VIRTUAL NITROGEN PRESSURE OF AMMONIA

Ammonia that has not decomposed can nitride a solid as if the gas held nitrogen at a very different pressure from the actual one. The problems below derive this virtual pressure and apply it to germanium in NH3 at 600 °C.

Premises and conventions

• The gas is an ideal mixture of NH3, N2 and H2. Each species i has the chemical potential μ(i) = μ°(i) + RT ln(p(i)/p0), with standard pressure p0 = 1 bar.
• Solids are pure phases. Their chemical potentials are taken as constants at the given temperature.
• The composition of the gas is given. The gas need not be in equilibrium.
• ΔG is the Gibbs energy change per mole of reaction as written. The driving force is A = −ΔG, so a reaction with A > 0 is favored in the written direction.

PROBLEM 1. How far is the gas from equilibrium?

Write ΔG for 2 NH3 → N2 + 3 H2 in terms of the partial pressures and the equilibrium constant K.

Solution

The change in Gibbs energy is

ΔG = μ(N2) + 3 μ(H2) − 2 μ(NH3).

Inserting the ideal-gas potentials gives

ΔG = ΔGd° + RT ln Q,
Q = (pN2/p0)(pH2/p0)³ / (pNH3/p0)² = pN2 pH2³ / (pNH3² p0²).

Here ΔGd° = μ°(N2) + 3 μ°(H2) − 2 μ°(NH3) is the standard value for the decomposition. At equilibrium ΔG = 0 and Q = K, so ΔGd° = −RT ln K. Therefore

ΔG = RT ln(Q/K).

A gas with Q < K holds more ammonia than equilibrium allows. Its decomposition is favored, but it can be delayed by slow kinetics.

PROBLEM 2. Which nitrogen pressure matches the ammonia?

A solid takes up nitrogen atoms from NH3 and releases the hydrogen as H2. Find the pressure p* of N2 that would offer nitrogen atoms at the same chemical potential.

Solution

The exchange is NH3 → N(in solid) + (3/2) H2. It is balanced when the nitrogen in the solid has the potential

μN = μ(NH3) − (3/2) μ(H2).

For exchange with N2 at pressure p*, the balance is μN = (1/2) μ(N2). Equating the two expressions and multiplying by 2 gives

μ°(N2) + RT ln(p*/p0) = 2 μ°(NH3) − 3 μ°(H2) + 2 RT ln(pNH3/p0) − 3 RT ln(pH2/p0).

The standard potentials combine to −ΔGd° = RT ln K. Hence

ln(p*/p0) = ln K + 2 ln(pNH3/p0) − 3 ln(pH2/p0),

p* = K pNH3² p0² / pH2³.

This is the virtual nitrogen pressure. The pressures on the right have net power 2 + 2 − 3 = 1, so p* is a pressure.

The actual pN2 does not appear in p*. Dividing p* by pN2 and using Q from Problem 1 gives

p*/pN2 = K/Q.

The virtual and actual pressures coincide at equilibrium, and p* is the larger one while Q < K.

No part of the gas is compressed to p*. The quantity expresses a chemical potential through the ideal-gas formula, and the mechanical pressure remains the sum of the actual partial pressures.

PROBLEM 3. When does the nitride form?

Take Ge3N4 as the nitride of the model. Compare the driving forces of

(a) 3 Ge + 2 N2 → Ge3N4, with N2 at pressure p,
(b) 3 Ge + 4 NH3 → Ge3N4 + 6 H2.

Solution

Let ΔGn° be the standard Gibbs energy change of reaction (a). Its driving force is

A(a) = −ΔGn° + 2RT ln(p/p0).

It vanishes at the threshold pressure

p(eq) = p0 exp(ΔGn°/(2RT)),

so that A(a) = 2RT ln(p/p(eq)).

For reaction (b),

A(b) = 3 μ(Ge) + 4 μ(NH3) − 6 μ(H2) − μ(Ge3N4).

Problem 2 gives 2 μ(NH3) − 3 μ(H2) = μ(N2 at p*). Twice this relation replaces the gas terms by 2 μ(N2 at p*), and therefore

A(b) = 2RT ln(p*/p(eq)).

Ammonia thus has the same driving force for nitridation as N2 at p*. Reaction (b) is favored when p* > p(eq).

PROBLEM 4. What does partial decomposition do?

Pure NH3 is fed at total pressure P. A fraction α of it has decomposed in the gas, with 0 < α < 1, and P is held fixed. Find p*, its ratio to the actual pN2, and the value of α at equilibrium.

Solution

One mole of fed NH3 becomes 1 − α moles of NH3, α/2 moles of N2 and 3α/2 moles of H2. The total is 1 + α moles, so

pNH3 = P (1 − α)/(1 + α),
pN2 = P α/[2(1 + α)],
pH2 = 3P α/[2(1 + α)].

Inserting these into the result of Problem 2 gives

p* = 8(1 − α)² (1 + α) K p0² / (27 P α³).

At fixed α, p* is inversely proportional to P, because ammonia enters with power 2 and hydrogen with power −3.

The effect of α at fixed P follows from

d ln p*/dα = −2/(1 − α) + 1/(1 + α) − 3/α.

The positive term is below 1, while 3/α is above 3. The derivative is negative, so p* falls steadily as decomposition proceeds. It grows without bound as α → 0 and vanishes as α → 1. For any p(eq) there is therefore one value of α at which p* = p(eq).

Division by pN2 gives

p*/pN2 = 16(1 − α²)² K p0² / (27 P² α⁴).

Setting this ratio to 1 and taking the positive root yields

(1 − α²)/α² = 3√3 P/(4 p0 √K),

α(eq) = [1 + 3√3 P/(4 p0 √K)]^(−1/2).

PROBLEM 5. How large is p* at 600 °C?

Use P = p0 = 1 bar. For 2 NH3 → N2 + 3 H2, the model has an assumed reaction enthalpy of 110 kJ/mol and an assumed reaction entropy of 230 J/(mol K), both at the process temperature. Evaluate p* for several decomposed fractions.

Solution

The temperature is T = 873.15 K. The standard Gibbs energy change is the enthalpy minus T times the entropy:

ΔGd° = −90.8 kJ/mol,
K = exp(−ΔGd°/(RT)) = 2.71 × 10⁵.

The formulas of Problem 4 then give:

α = 0.001: p* = 8.03 × 10¹³ bar, actual pN2 = 5.00 × 10⁻⁴ bar
α = 0.01: p* = 7.95 × 10¹⁰ bar, actual pN2 = 0.00495 bar
α = 0.1: p* = 7.16 × 10⁷ bar, actual pN2 = 0.0455 bar
α = 0.5: p* = 2.41 × 10⁵ bar, actual pN2 = 0.167 bar

At α = 0.01, the virtual pressure exceeds the actual nitrogen pressure by 13.2 orders of magnitude.

At equilibrium the decomposed fraction would be α(eq) = 0.99876. The large virtual pressures therefore belong to ammonia whose decomposition has been delayed.

PROBLEM 6. Can germanium be nitrided at 600 °C?

For 3 Ge + 2 N2 → Ge3N4, the model has an assumed reaction enthalpy of −60 kJ/mol and an assumed reaction entropy of −300 J/(mol K), both at the process temperature. Keep P = 1 bar.

(i) Compare pure N2 with ammonia at α = 0.01.
(ii) Find the decomposed fraction at which nitridation by ammonia loses its driving force.
(iii) Find the largest hydrogen pressure that permits nitridation at pNH3 = 0.5 bar.
(iv) Decide whether the nitride is stable against loss of N2.

Solution

(i) Nitrogen or ammonia

The assumed values give

ΔGn° = 202 kJ/mol,
p(eq) = 1.10 × 10⁶ bar.

Pure N2 at 1 bar lies below this threshold. Its driving force is A(a) = −202 kJ per mole of Ge3N4, so nitridation is not favored.

For ammonia with α = 0.01, Problem 5 gives p* = 7.95 × 10¹⁰ bar. This lies above p(eq), and

A(b) = 2RT ln(p*/p(eq)) = 162 kJ per mole of Ge3N4.

In the model, ammonia can therefore nitride germanium at a total pressure at which pure N2 cannot.

The result can be checked without p*. Reaction (b) is reaction (a) plus twice the ammonia decomposition, so

A(b) = −(ΔGn° + 2ΔGd°) + RT [4 ln(pNH3/p0) − 6 ln(pH2/p0)].

This expression gives the same value. It also shows the margin against errors in the assumed data: the sum ΔGn° + 2ΔGd° would have to rise by 162 kJ/mol before the driving force vanished.

(ii) Limit set by decomposition

Solving p* = p(eq) with the formula of Problem 4 gives

α = 0.348.

Since p* falls with α, reaction (b) is favored below this fraction and opposed above it. In the list of Problem 5, the entry α = 0.1 lies on the favorable side and α = 0.5 on the unfavorable side.

The nitrogen pressure, virtual and actual, is plotted against the decomposed fraction α at 600 °C and P = 1 bar. The virtual pressure p* falls through the threshold p(eq) at α = 0.348, while the actual pN2 rises with α but stays far below the threshold.

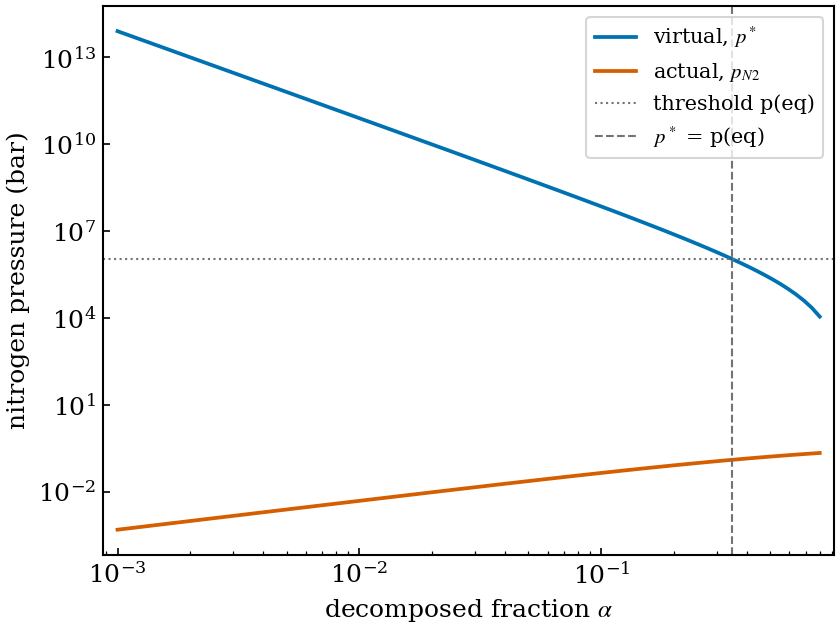

(iii) Limit set by hydrogen

The condition p* > p(eq), solved for hydrogen, reads

pH2 < [K pNH3² p0² / p(eq)]^(1/3).

At pNH3 = 0.5 bar the limit is 0.395 bar. A mixture of 0.5 bar NH3 and 0.5 bar H2 exceeds this limit, so it cannot nitride germanium in the model even if no ammonia decomposes. Replacing that hydrogen by N2 removes the obstacle: pN2 does not enter p*, and p* grows without bound as pH2 → 0.

(iv) Loss of nitrogen

The reaction Ge3N4 → 3 Ge + 2 N2 is the reverse of (a). Its driving force is

A(loss) = 2RT ln(p(eq)/pN2).

At α = 0.01 this is 279 kJ per mole of Ge3N4. It is positive, so the nitride is not stable against loss of N2, although its formation from NH3 is favored.

The two statements are consistent. Adding the driving forces gives

A(b) + A(loss) = 2RT ln(p*/pN2),

which is the driving force of 4 NH3 → 2 N2 + 6 H2. Forming the nitride and then releasing N2 amounts to decomposing ammonia at the surface.

The film can therefore grow while uptake from NH3 is faster than release of N2. The virtual pressure determines whether uptake is favored; the rates determine whether the nitride remains. If the ammonia supply is replaced by N2 at 1 bar, uptake is no longer favored and the driving force for nitrogen loss remains positive.